The sin²ψ law and the strain-free direction

Statement

A flat, laterally unbounded film is homogeneous, isotropic and linearly elastic, with Young's modulus E > 0 and Poisson's ratio −1 < ν < 1/2. Axes 1 and 2 lie in the film and axis 3 is its normal. The stress is uniform and equal biaxial: σ₁₁ = σ₂₂ = s, positive in tension, with all other components zero. Lattice planes whose normal is tilted by ψ from axis 3 have spacing d; their stress-free spacing at the same temperature is d₀. To first order in strain, the lattice strain at any azimuth is

e = (d − d₀)/d₀ = (s/E)[(1 + ν) sin²ψ − 2ν].  (1)

For ν ≥ 0 it vanishes, whatever the stress, on the cone of tilt ψ₀ given by

sin²ψ₀ = 2ν/(1 + ν).  (2)

For ν < 0 and s ≠ 0 there is no strain-free direction.

A plot of d against sin²ψ is therefore a straight line. Its intercept d⊥ and slope p give the stress-free spacing and the stress:

d₀ = d⊥ + p sin²ψ₀,  s = Ep/[(1 + ν)d₀].  (3)

A lattice with one atom per primitive cell realises the law. It is body-centred cubic with cube edge a, has springs k₁ and k₂ = 2k₁/3 to first and second neighbours, and may carry an added volume stiffness b ≥ 0. In a film of such grains, every grain obeys (1), with

sin²ψ₀ = 2(μ + b)/(5μ + 3b),  μ = 2k₁/(3a).  (4)

Proof of the general law

A uniform strain ε carries a lattice point r to Fr, where F = 1 + ε is symmetric. A family of planes has a reciprocal vector g of length 2π/d. The phase g·r of each lattice point is unchanged by the deformation, so the undeformed vector is g₀ = Fg. With the unit normal n = g/|g|, it follows that d/d₀ = |g₀|/|g| = |Fn|.

Let ε be diagonal, with ε₁₁ = ε₂₂ = ε∥ and ε₃₃ = ε⊥. For n = (sin ψ cos φ, sin ψ sin φ, cos ψ) the azimuth φ drops out:

(d/d₀)² = (1 + ε∥)² sin²ψ + (1 + ε⊥)² cos²ψ.  (5)

To first order in strain,

e = ε⊥ + (ε∥ − ε⊥) sin²ψ.  (6)

Hooke's law, εᵢⱼ = [(1 + ν)σᵢⱼ − νδᵢⱼ tr σ]/E, gives a strain of this diagonal form, with

ε∥ = (1 − ν)s/E,  ε⊥ = −2νs/E.

Their difference is (1 + ν)s/E, and substitution in (6) gives (1). The stress is an overall factor, so the zero of the bracket is fixed by ν, which proves (2). For ν < 0 the bracket is positive at every tilt. Finally, (1) gives the slope p = d₀(1 + ν)s/E, and d = d₀ at ψ₀. These two relations are (3).

The lattice model

The volume per atom is a³/2. Counting each bond once, an atom owns seven bonds: four of length √3a/2 along the cube diagonals, with spring constant k₁ > 0, and three of length a along the cube axes x, y, z, with spring constant k₂. All springs have their natural length in the unstrained lattice. Every atom is a centre of inversion, so a uniform strain leaves no net force on it.

To second order in strain, a bond of length r, unit direction u and spring constant k stores the energy (k/2)r²(u·εu)². The volume stiffness adds (b/2)Δ² per unit volume, where Δ = tr ε. In the cube axes define

D = εxx² + εyy² + εzz²,  Q = εxy² + εyz² + εzx².

The three axial bonds give Σ(u·εu)² = D. The four diagonal bonds have u = (±1, ±1, 1)/√3. Their cross terms cancel in the sum, leaving Σ(u·εu)² = (4/9)(Δ² + 4Q). The energy per unit volume is thus

w = [k₁/(3a)](Δ² + 4Q) + (k₂/a)D + (b/2)Δ².

The second spring is needed for stability: with k₂ = 0, a traceless diagonal strain would cost no energy. Using tr ε² = D + 2Q, and writing μ = 2k₁/(3a) and λ = μ + b,

w = (λ/2)Δ² + μ tr ε² + (k₂ − 2k₁/3)D/a.  (7)

The quantities Δ and tr ε² are invariant under rotation, whereas D is not. The lattice is therefore isotropic when k₂ = 2k₁/3, and this value is taken from here on. The stress is then

σᵢⱼ = λΔδᵢⱼ + 2μεᵢⱼ  (8)

in any axes.

Solution for the film

The film consists of perfectly bonded grains, each described by (7), whose boundaries add no energy. It is untextured: the orientations are uniformly distributed, so each family of planes is present at every tilt. The substrate stays flat, is not strained by the film, and imposes ε₁₁ = ε₂₂ = ε∥ and ε₁₂ = 0. In every grain,

w = (λ/2)(2ε∥ + ε⊥)² + μ(2ε∥² + ε⊥² + 2ε₁₃² + 2ε₂₃²).

The free surface lets ε₁₃, ε₂₃ and ε⊥ relax. The minimum has ε₁₃ = ε₂₃ = 0, which leaves one coordinate. The condition ∂w/∂ε⊥ = λ(2ε∥ + ε⊥) + 2με⊥ = 0 gives

ε⊥ = −2λε∥/(λ + 2μ).  (9)

This strain is the same in all grains, so they fit together. The stress (8) is uniform, so forces balance across the boundaries, and it exerts no traction on the surface. Since w is positive definite, this equilibrium strain is unique.

With λΔ = −2με⊥, equation (8) gives the in-plane stress

s = 2μ(ε∥ − ε⊥) = Mε∥,  M = 2μ(3λ + 2μ)/(λ + 2μ),  (10)

where M is the biaxial modulus. Inserting (9) and (10) in (6),

e = [s/(2μ)][sin²ψ − 2λ/(3λ + 2μ)].  (11)

Setting λ = μ + b in the zero of (11) proves (4).

Comparison with the general law

The model's E and ν follow from (8) under uniaxial stress along axis 1, for which ε₂₂ = ε₃₃ = −νε₁₁. Zero lateral stress requires λ(1 − 2ν) = 2μν, and the axial stress is 2μ(1 + ν)ε₁₁. Hence

ν = λ/[2(λ + μ)],  E = 2μ(1 + ν).

It follows that (1 + ν)/E = 1/(2μ) and 2ν/(1 + ν) = 2λ/(3λ + 2μ). Equation (11) therefore coincides with (1) in both slope and zero.

With springs alone (b = 0), ν = 1/4 and sin²ψ₀ = 2/5, so ψ₀ = 39.2° for any k₁ and a. As b grows, sin²ψ₀ rises monotonically toward 2/3, the limit of (2) as ν approaches 1/2.

Numerical example

A model metal film takes the place of an untextured W film on Si. Its assumed parameters are a = 0.32 nm, k₁ = 75 N/m and b = 50 GPa; the results are the model's and not those of tungsten. They give k₂ = 50 N/m, μ = 156 GPa, λ = 206 GPa, E = 401 GPa, ν = 0.284 and M = 561 GPa.

Equation (9) gives ε⊥/ε∥ = −0.795. Equation (2) gives sin²ψ₀ = 0.443, or ψ₀ = 41.72°. Summing the seven bond energies and the volume term directly, in a grain with [122] along the film normal, and minimising over ε⊥ gives the same angle, 41.72°.

In state A the film is stress-free at T₁ = 693 K and is cooled to T₂ = 293 K. Its assumed expansion coefficient is αf = 4.5 ppm/K. That of Si is αs = 2.6 ppm/K (compiled value at room temperature, Kaye and Laby). Both are taken as constant over the interval, so

ε∥ = (αf − αs)(T₁ − T₂) = 7.60 × 10⁻⁴.

States B and C have imposed strains ε∥ = 0.002 and −0.001. By (10), the stresses in A, B and C are 0.426 GPa, 1.12 GPa and −0.561 GPa. The table lists the lattice strain from (6) and (9) in parts per thousand. Equation (1) returns the same entries.

sin²ψ | state A | state B | state C
0 | -0.604 | -1.590 | 0.795
1/4 | -0.263 | -0.693 | 0.346
0.443 | 0 | 0 | 0
1/2 | 0.078 | 0.205 | -0.102
3/4 | 0.419 | 1.102 | -0.551

The three lines cross at ψ₀. Under tension the planes are closer than d₀ at smaller tilts and farther apart at larger tilts; compression reverses both signs.

The plot below shows e against sin²ψ for the three states, with E = 401 GPa and ν = 0.284 held fixed. The slope of each line is proportional to its stress, so a change of stress only turns the line about the strain-free point at sin²ψ₀ = 0.443.

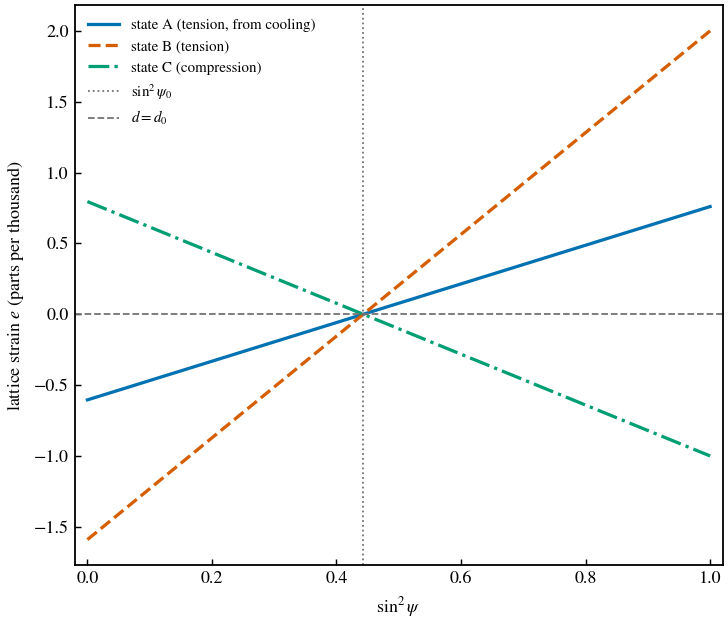

Two tilts suffice to apply (3). The {211} planes have d₀ = a/√6 = 130.6395 pm. In state A, the unlinearised relation (5) gives d = 130.5605 pm at ψ = 0 and d = 130.6942 pm at sin²ψ = 3/4. The line through these points has slope p = 0.1783 pm. From these spacings and the elastic constants, (3) returns d₀ = 130.6395 pm and s = 0.426 GPa, which agrees with the stress from (10) to better than one part in a thousand.